# Step free energy of a square-lattice adatom layer and the temperature at which it vanishes

A dense patch of adatoms, one atomic layer high, ends at a step. Lengthening the step breaks bonds and costs energy, but gives the step more shapes and so more entropy. This guide finds the temperature at which the two contributions balance. At each **Predict** prompt, cover the lines below it and write down your answer before reading on.

## 1. Premises and the energy of a step

The adatoms form a lattice gas with these properties:

- The sites form a square lattice with spacing $a$, periodic in both directions. Site $i$ is empty ($c_i=0$) or occupied by one adatom ($c_i=1$).
- Each pair of occupied nearest neighbours lowers the energy by $\varphi>0$. There are no other interactions.
- The layer exchanges adatoms with a reservoir of chemical potential $\mu$, measured from the energy of an isolated adatom on a site.

The weight of a configuration is $e^{-E/kT}$, where $k$ is Boltzmann's constant and

$$E=-\varphi\sum_{\langle ij\rangle}c_ic_j-\mu\sum_i c_i .$$

Each nearest-neighbour pair is counted once. We set $\mu=-2\varphi$.

**Predict.** Suppose a configuration has $Q$ adatoms, $B$ occupied neighbour pairs and $P$ pairs with one site occupied and the other empty. How does $E$ depend on $P$?

Every adatom has four neighbour sites. Counting these from all adatoms meets each occupied pair twice and each mixed pair once, so $4Q=2B+P$. Therefore

$$E=2\varphi Q-\varphi B=\frac{\varphi}{2}(4Q-2B)=\frac{\varphi}{2}P .$$

The energy depends on the number of mixed pairs alone. Exchanging occupied and empty sites leaves $P$ unchanged, so at this chemical potential the dense and the dilute layer have equal weight.

Draw a unit edge between the two sites of every mixed pair. These edges form the boundary of the adatom patches, and each costs

$$\varepsilon=\frac{\varphi}{2}.$$

A straight close-packed step has one such edge per site along its length. Its energy is therefore $\varepsilon$ per site. A kink of height one adds one perpendicular edge, which also costs $\varepsilon$.

## 2. Describing the step as a line

Now consider one step that runs on average along a lattice axis. Two further premises define the line model:

- Above each column $i=1,\dots,N$ the step has one integer height $h_i$, in units of $a$. It has no overhangs.
- All sites below the step are occupied and all sites above it are empty.

The region is taken large enough for the heights to range over all integers. Let $n_i=h_{i+1}-h_i$ be the signed kink height between neighbouring columns. To fix the mean direction, we require the step to return to its starting height, $h_{N+1}=h_1=0$.

**Predict.** Write the energy of the step in terms of the $n_i$. Which condition couples the kinks?

Each column contributes one edge along the step, and each kink contributes $|n_i|$ perpendicular edges:

$$E_{\text{step}}=\varepsilon\sum_{i=1}^{N}\left(1+|n_i|\right),\qquad \sum_{i=1}^{N}n_i=0 .$$

The energy is a sum over separate kinks. The closure condition is what couples them.

## 3. Summing over all shapes

Define the dimensionless ratio $b=\varepsilon/kT$. The closure condition can be written as an integral, because for an integer $m$

$$\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,e^{i\theta m}=\begin{cases}1,&m=0\\0,&m\neq0.\end{cases}$$

Insert this with $m=\sum_i n_i$. The sums over kink heights converge absolutely for $b>0$, so sums and integral may be interchanged. The partition function becomes

$$Z_N=e^{-Nb}\int_{-\pi}^{\pi}\frac{d\theta}{2\pi}\,g(\theta)^N,\qquad g(\theta)=\sum_{n=-\infty}^{\infty}e^{-b|n|+i\theta n}.$$

**Predict.** Split $g(\theta)$ into the terms with $n=0$, $n>0$ and $n<0$. What kind of series appears?

There are two geometric series. With $x=e^{-b}$,

$$g(\theta)=1+\frac{xe^{i\theta}}{1-xe^{i\theta}}+\frac{xe^{-i\theta}}{1-xe^{-i\theta}}
=\frac{1-x^2}{1-2x\cos\theta+x^2}.$$

Dividing numerator and denominator by $2x$ gives

$$g(\theta)=\frac{\sinh b}{\cosh b-\cos\theta}.$$

This function is positive, and on the integration interval it has a single maximum, at $\theta=0$. There

$$g(0)=\frac{\sinh b}{\cosh b-1}
=\frac{2\sinh(b/2)\cosh(b/2)}{2\sinh^2(b/2)}
=\coth\frac b2 .$$

## 4. The long-step limit

**Predict.** For large $N$, which part of the integral determines the free energy per site? Does the closure condition change that free energy?

The power $g(\theta)^N$ concentrates the integral around the maximum. Near it, $\cos\theta=1-\theta^2/2+\dots$, and hence

$$\ln g(\theta)=\ln g(0)-\frac{\sigma^2\theta^2}{2}+\dots,\qquad
\sigma^2=\frac{1}{\cosh b-1}.$$

Laplace's method applies because the maximum is unique and quadratic. It gives, for $N\to\infty$ at fixed $b$,

$$Z_N\simeq e^{-Nb}\,\frac{g(0)^N}{\sqrt{2\pi N\sigma^2}} .$$

The square root comes from the closure condition. Its logarithm divided by $N$ tends to zero, so closure does not change the free energy per site. That free energy is

$$f=-kT\lim_{N\to\infty}\frac{\ln Z_N}{N}=kT\left[b-\ln g(0)\right],$$

or, with $b=\varepsilon/kT$ restored,

$$\boxed{\,f(T)=\varepsilon-kT\ln\coth\frac{\varepsilon}{2kT}\,}$$

The first term is the energy of the straight step. The second is the reduction due to kinks. It contains both their energy and their entropy, since it comes from the sum of their Boltzmann weights.

The quantity $\sigma^2$ also has a direct meaning. For a kink without the closure condition, the probability of height $n$ is $e^{-b|n|}/g(0)$. The ratio $g(\theta)/g(0)$ is the characteristic function of this distribution, so $\sigma^2=\langle n^2\rangle$.

## 5. Where the free energy vanishes

**Predict.** Can $f$ vanish at more than one temperature? Try the sign of the derivative of $f/kT$ with respect to $b$.

Write $u(b)=f/kT=b-\ln\coth(b/2)$. Its derivative is

$$u'(b)=1+\frac{1}{\sinh b}>0 .$$

As $b\to0$, $u\to-\infty$, and as $b\to\infty$, $u\to+\infty$. A continuous, strictly increasing function with these limits has exactly one zero.

To find it, set $u=0$, which means $e^{-b}\coth(b/2)=1$. In terms of $x=e^{-b}$, $\coth(b/2)=(1+x)/(1-x)$, so

$$\frac{x(1+x)}{1-x}=1\quad\Longrightarrow\quad x^2+2x-1=0 .$$

The roots are $-1\pm\sqrt2$. Since $x$ is positive, $x=\sqrt2-1$, whose reciprocal is $\sqrt2+1$. Thus $b=\ln(1+\sqrt2)$ and

$$\boxed{\,kT_0=\frac{\varepsilon}{\ln(1+\sqrt2)}=\frac{\varphi}{2\ln(1+\sqrt2)}\,}$$

An equivalent form of the condition follows from

$$\sinh b=\frac{(\sqrt2+1)-(\sqrt2-1)}{2}=1 .$$

## 6. Comparison with the Ising critical point

The line model has given a temperature $T_0$. The next task is to compare it with the critical temperature $T_c$ of the full lattice gas.

**Predict.** Replace each occupation number by a spin $s_i=2c_i-1=\pm1$. What coupling $\lambda$ gives a mixed pair the correct extra energy?

In the Ising energy $-\lambda\sum_{\langle ij\rangle}s_is_j$, a like pair has energy $-\lambda$ and an unlike pair has energy $+\lambda$. The difference is $2\lambda$, which must equal $\varepsilon$. Hence $\lambda=\varepsilon/2=\varphi/4$. The energy found in section 1 depends on mixed pairs alone, so there is no magnetic field.

Onsager's solution for the infinite, zero-field square lattice with equal couplings gives the Ising free energy per site, $F$, as

$$-\frac{F}{kT}=\ln2+\frac{1}{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}
\ln\!\left[\cosh^2 b-\sinh b\,(\cos\alpha+\cos\gamma)\right]d\alpha\,d\gamma ,$$

where $2\lambda/kT=b$ has been used. Let $S=\sinh b$. The bracket is smallest when both cosines equal 1, where it becomes

$$\cosh^2b-2\sinh b=1+\sinh^2b-2\sinh b=(1-S)^2 .$$

For $S\neq1$ the bracket is positive at all angles, and the integral is a smooth function of temperature. At $S=1$ the bracket reaches zero.

To see the resulting singularity, put $w=(1-S)^2$ and let $\rho$ be the distance from the minimum in the plane of the two angles. The bracket is there $w+S\rho^2/2$ to leading order. A small disc of radius $\rho_0$ contributes

$$\int_0^{\rho_0}2\pi\rho\,\ln\!\left(w+\frac{S\rho^2}{2}\right)d\rho
=\frac{2\pi}{S}\Big[v\ln v-v\Big]_{v=w}^{v=w+S\rho_0^2/2}.$$

The lower limit contains $-(2\pi/S)\,w\ln w$. Because $w=(1-S)^2$, the second derivative of this term with respect to $S$ diverges logarithmically as $S\to1$. The critical condition is therefore

$$\sinh\frac{\varepsilon}{kT_c}=1 ,$$

which is the condition found for $T_0$. Hence $T_0=T_c$.

The agreement extends to the free energy itself. For this Ising model below $T_c$, Onsager's boundary-tension theorem gives the excess free energy per site of a boundary along a lattice axis as

$$2\lambda-kT\ln\coth\frac{\lambda}{kT}.$$

Putting $2\lambda=\varepsilon$ reproduces $f(T)$. For $T<T_c$ the boxed formula therefore holds for the full lattice gas, with overhangs, adatoms on the dilute side and vacancies on the dense side included.

## 7. Approach to the critical temperature

**Predict.** Does $f$ reach zero with a finite slope or with a horizontal tangent?

Differentiate $f=kT\,u(b)$, using $db/dT=-b/T$:

$$\frac{df}{dT}=k\,u(b)-k\,b\,u'(b).$$

At $T_c$, $u=0$ and $\sinh b=1$, so $u'=2$. The slope is finite:

$$\left.\frac{df}{dT}\right|_{T_c}=-2k\ln(1+\sqrt2)=-\frac{2\varepsilon}{T_c}.$$

To first order in $T_c-T$, the step free energy just below the critical temperature is

$$f\simeq2\varepsilon\left(1-\frac{T}{T_c}\right).$$

## 8. Numerical illustration: an adatom layer just below $T_c$

Take a model adatom layer with an assumed neighbour attraction $\varphi=$ 120 meV and an assumed lattice spacing $a=$ 0.4 nm. The temperature is set to 750 K, and the chemical potential to $-2\varphi$.

**Predict.** Is this layer below its critical temperature? Calculate $\varepsilon$ first, then $T_c$.

1. The energy per boundary edge is $\varepsilon=\varphi/2=$ 60 meV.
2. The critical temperature is $T_c=\varepsilon/[k\ln(1+\sqrt2)]=$ 790.0 K. The layer is below it, at $T/T_c=$ 0.9494.
3. The energy ratio is $b=\varepsilon/kT=$ 0.9284.
4. The reduction due to kinks is $kT\ln\coth(b/2)=$ 54.02 meV per site.
5. The step free energy is the difference, $f=$ 5.98 meV per site, or $f/a=$ 14.9 meV/nm.

The linear law of section 7 gives 6.07 meV per site at the same temperature. In this model layer the step free energy is positive and less than one fifth of the straight-step energy $\varepsilon$.

The plot below shows $f$ and the linear law against temperature up to just below $T_c$, with $\varphi=$ 120 meV held fixed. At low temperature $f$ stays close to the straight-step energy $\varepsilon$, then it bends downwards and joins the linear law as both approach zero at $T_c$. Further below $T_c$ the linear law lies well above $f$.

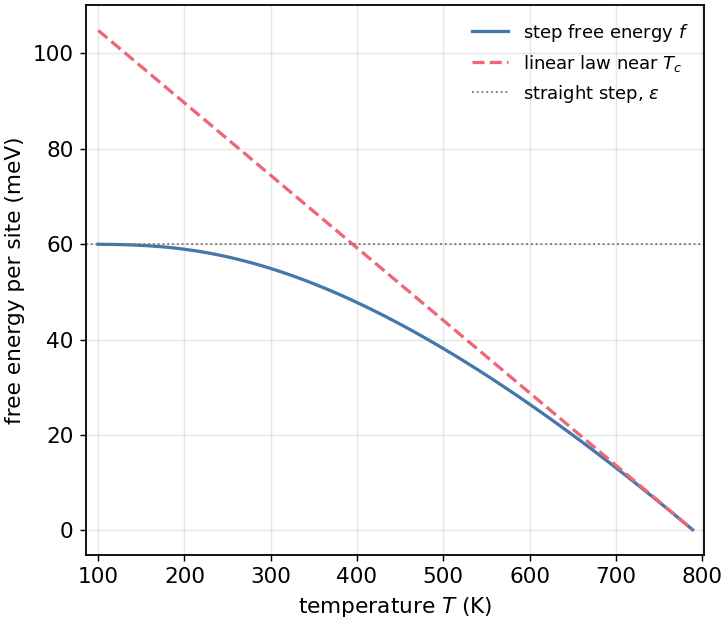

